# Transmission past a single perturbed mesh site

On a uniform one-dimensional mesh with hopping energy $t$ and spacing $a$, one site raised by an energy $U$ transmits an electron of wave number $k$ with probability

$$T=\frac{1}{1+\left(\dfrac{U}{2t\sin ka}\right)^2}.$$

If $a\to0$ while the product $Ua$ is held fixed, this becomes the transmission of a delta barrier of strength $\lambda=Ua$. Both statements are derived below.

## Premises and conventions

1. Transport is coherent and one-dimensional, in one parabolic band with a single effective mass $m$. The band edge is at zero energy on both sides of the perturbed site.
2. The kinetic energy is discretised with the three-point second difference on sites $x_n=na$, with $n$ running over all integers:

$$-\frac{\hbar^2}{2m}\psi''\;\to\;-t(\psi_{n+1}-2\psi_n+\psi_{n-1}),\qquad t=\frac{\hbar^2}{2ma^2}.$$

3. Site 0 carries the extra real energy $U$. The mesh equation is therefore

$$-t(\psi_{n+1}+\psi_{n-1})+(2t+U\delta_{n0})\psi_n=E\psi_n .$$

4. The time factor is $e^{-iEt'/\hbar}$, with $t'$ the time. The Green's function is the retarded one, $G=(z-H)^{-1}$ with $z=E+i\eta$ and $\eta\to0^+$.

Away from site 0, inserting $\psi_n=e^{ikna}$ gives the mesh dispersion

$$E=2t(1-\cos ka),\qquad 0<ka<\pi,\qquad 0<E<4t .$$

The group velocity $\hbar^{-1}dE/dk=(2ta/\hbar)\sin ka$ is positive in this range, so $e^{ikna}$ travels to the right.

## Step 1: replace each half-chain by a self-energy

Let $g$ be the Green's function of a half-chain, taken at its end site. Removing the end site leaves an identical half-chain. To use this, write the equation $(z-H)G=1$ for the column belonging to the end site.

- The rows of the remaining half-chain give the next site's element as $-tg$ times the end-site element.
- Inserting this in the end-site row gives $(z-2t-t^2g)\,g=1$.

For $\eta\to0^+$, the dispersion gives $E-2t=-2t\cos ka$, and the condition becomes

$$t^2g^2+2t\cos(ka)\,g+1=0,\qquad tg=-\cos ka\pm i\sin ka .$$

The retarded condition selects the sign. For a half-chain Hamiltonian $H_h$ with end-site state $|1\rangle$,

$$\operatorname{Im}g=-\eta\,\big\|(z-H_h)^{-1}|1\rangle\big\|^2<0 .$$

The two roots have imaginary parts of opposite sign that stay nonzero as $\eta\to0^+$. The root with negative imaginary part is therefore the required one:

$$g=-\frac{e^{ika}}{t},\qquad \Sigma_L=\Sigma_R=t^2g=-t\,e^{ika}.$$

The left and right values agree because the two half-chains are mirror images.

## Step 2: Green's function at the raised site

The same elimination, now applied to both neighbours of site 0, gives

$$G_{00}=\frac{1}{E-2t-U-\Sigma_L-\Sigma_R}
=\frac{1}{-2t\cos ka-U+2t\,e^{ika}} .$$

The cosine terms cancel, which leaves

$$G_{00}=\frac{1}{2it\sin ka-U}.$$

The broadening of each contact is

$$\Gamma_L=\Gamma_R=i(\Sigma-\Sigma^*)=2t\sin ka .$$

## Step 3: transmission

For a one-site device, the Green's function formula for coherent transmission reads $T=\Gamma_L\Gamma_R|G_{00}|^2$. Hence

$$T=\frac{4t^2\sin^2ka}{4t^2\sin^2ka+U^2},$$

which is the stated result. It depends on $U^2$, so a site lowered by the same energy transmits equally.

**Proof of the formula by matching waves.** Send in a wave of unit amplitude from the left:

$$\psi_n=e^{ikna}+r\,e^{-ikna}\;(n\le0),\qquad \psi_n=\tau\,e^{ikna}\;(n\ge0).$$

The two forms agree at $n=0$, so $1+r=\tau$. The mesh equation at site 0 is

$$-t\left(e^{-ika}+r\,e^{ika}+\tau e^{ika}\right)+(U+2t\cos ka)\,\tau=0 .$$

Substituting $r=\tau-1$ and collecting terms gives

$$\tau=\frac{2it\sin ka}{2it\sin ka-U}=i\,\Gamma\,G_{00},\qquad \Gamma=2t\sin ka .$$

The velocity is the same on both sides, so the transmitted fraction of the current is $|\tau|^2=\Gamma^2|G_{00}|^2$. This confirms the Green's function formula for the present chain.

## Step 4: write the result in terms of energy

The dispersion eliminates $k$ in favour of $E$:

$$4t^2\sin^2ka=4t^2\left[1-\left(1-\frac{E}{2t}\right)^2\right]=E(4t-E),$$

$$T=\frac{1}{1+\dfrac{U^2}{E(4t-E)}} .$$

## Step 5: the delta-barrier limit

Set $U=\lambda/a$ with $\lambda$ fixed, and insert $t=\hbar^2/(2ma^2)$. At fixed $k$,

$$\frac{U}{2t\sin ka}=\frac{m\lambda}{\hbar^2}\,\frac{a}{\sin ka}\;\to\;\frac{m\lambda}{\hbar^2k}\qquad(a\to0),$$

$$T\to T_\delta=\frac{1}{1+\left(\dfrac{m\lambda}{\hbar^2k}\right)^2}.$$

The continuum problem with potential $\lambda\,\delta(x)$ gives the same expression. Integrating its Schrödinger equation across $x=0$ yields

$$\psi'(0^+)-\psi'(0^-)=\frac{2m\lambda}{\hbar^2}\psi(0).$$

With $1+r=\tau$ as before, the jump condition becomes $2ik(\tau-1)=2m\lambda\tau/\hbar^2$. Therefore $\tau=ik/(ik-m\lambda/\hbar^2)$, and $|\tau|^2=T_\delta$.

**Keep $Ua$ fixed, not $U$.** If $U$ is held fixed as the mesh is refined, then $U/(2t\sin ka)$ vanishes in proportion to $a$ and $T\to1$. The barrier disappears because its integrated strength $Ua$ does.

## Step 6: mesh error at fixed energy

Define

$$q=\frac{m\lambda^2}{2\hbar^2E},\qquad \varepsilon=\frac{E}{4t}=\frac{ma^2E}{2\hbar^2}.$$

The continuum relation $E=\hbar^2k^2/(2m)$ turns the delta result into $T_\delta=1/(1+q)$. The mesh result of Step 4 becomes $T=1/[1+q/(1-\varepsilon)]$. Subtracting,

$$T_\delta-T=\frac{\varepsilon q}{(1+q)(1+q-\varepsilon)} .$$

For $0<\varepsilon<1$ and $\lambda\neq0$ the difference is positive, so the mesh transmits less than the delta barrier at the same energy. Since $\varepsilon\propto a^2$, the error is of second order in $a$, with leading term $\varepsilon\,T_\delta(1-T_\delta)$.

## Numerical illustration: a thin InP insertion in an InGaAs channel

Take a model insertion of this kind, crossing the current path, with thickness $w=$ 0.6 nm. The conduction-band step is assumed to be $V_b=$ 0.25 eV. The mass is assumed to be 0.04 free-electron masses in channel and insertion alike, as the uniform hopping requires. The electron energy is 50 meV above the channel band edge.

The integrated barrier strength is $\lambda=V_bw=$ 0.150 eV nm. Each mesh below puts this strength on one site through $U=V_bw/a$. For a layer lying inside one mesh cell, this $U$ is the cell average of the step.

| $a$ (nm) | $t$ (meV) | $U$ (meV) | $T$ | $T_\delta-T$ |
|---|---|---|---|---|
| 4 | 59.5 | 37.5 | 0.8699 | 0.0244 |
| 2 | 238 | 75 | 0.8892 | 0.00520 |
| 1 | 952 | 150 | 0.8931 | 0.00125 |

The delta barrier of the same strength has $T_\delta=$ 0.8944, and the mesh values rise towards it. Halving the spacing from 2 nm to 1 nm divides the error by 4.15; the leading-order law gives 4.

The transmission on the meshes with $a=$ 4 nm and 2 nm is compared with that of the delta barrier as a function of energy, with $\lambda=$ 0.150 eV nm and a mass of 0.04 free-electron masses held fixed. The delta barrier transmits more and more as the energy rises, whereas on the coarser mesh $T$ passes through a maximum and falls towards zero at the top of the mesh band, $4t=$ 238 meV. The finer mesh stays close to the delta barrier over the whole range shown.

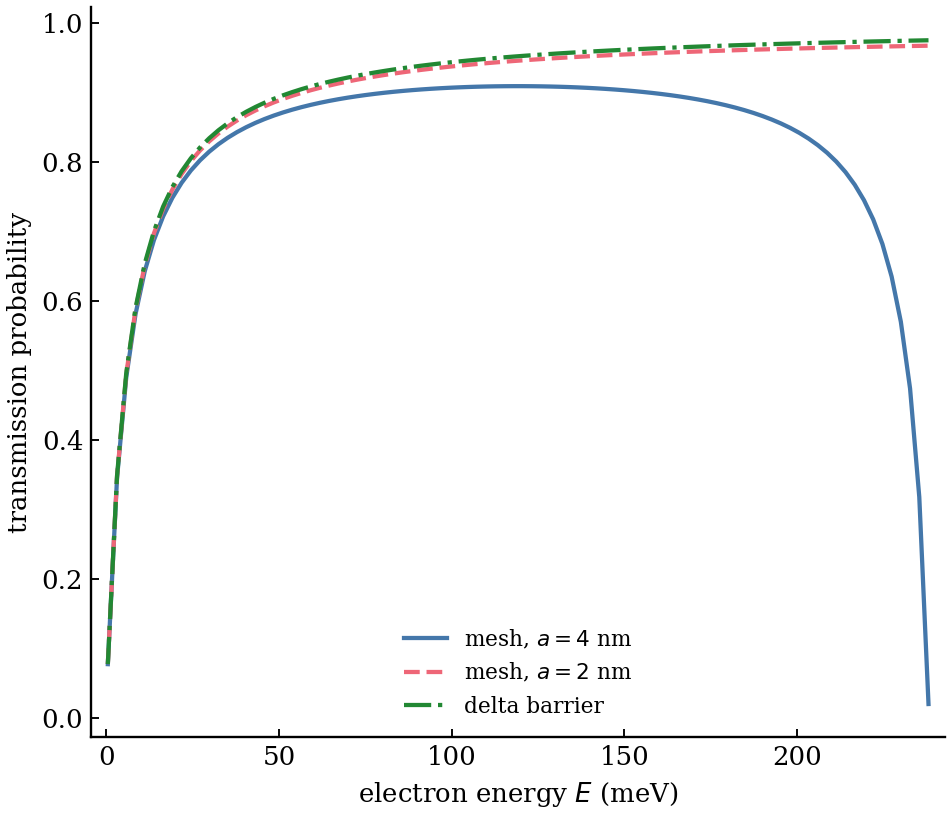

If the site energy of the coarsest mesh, 37.5 meV, were left unchanged on the finest mesh, the result would be $T=$ 0.9926. This lies above $T_\delta$ because the integrated strength has dropped to 25 % of its intended value.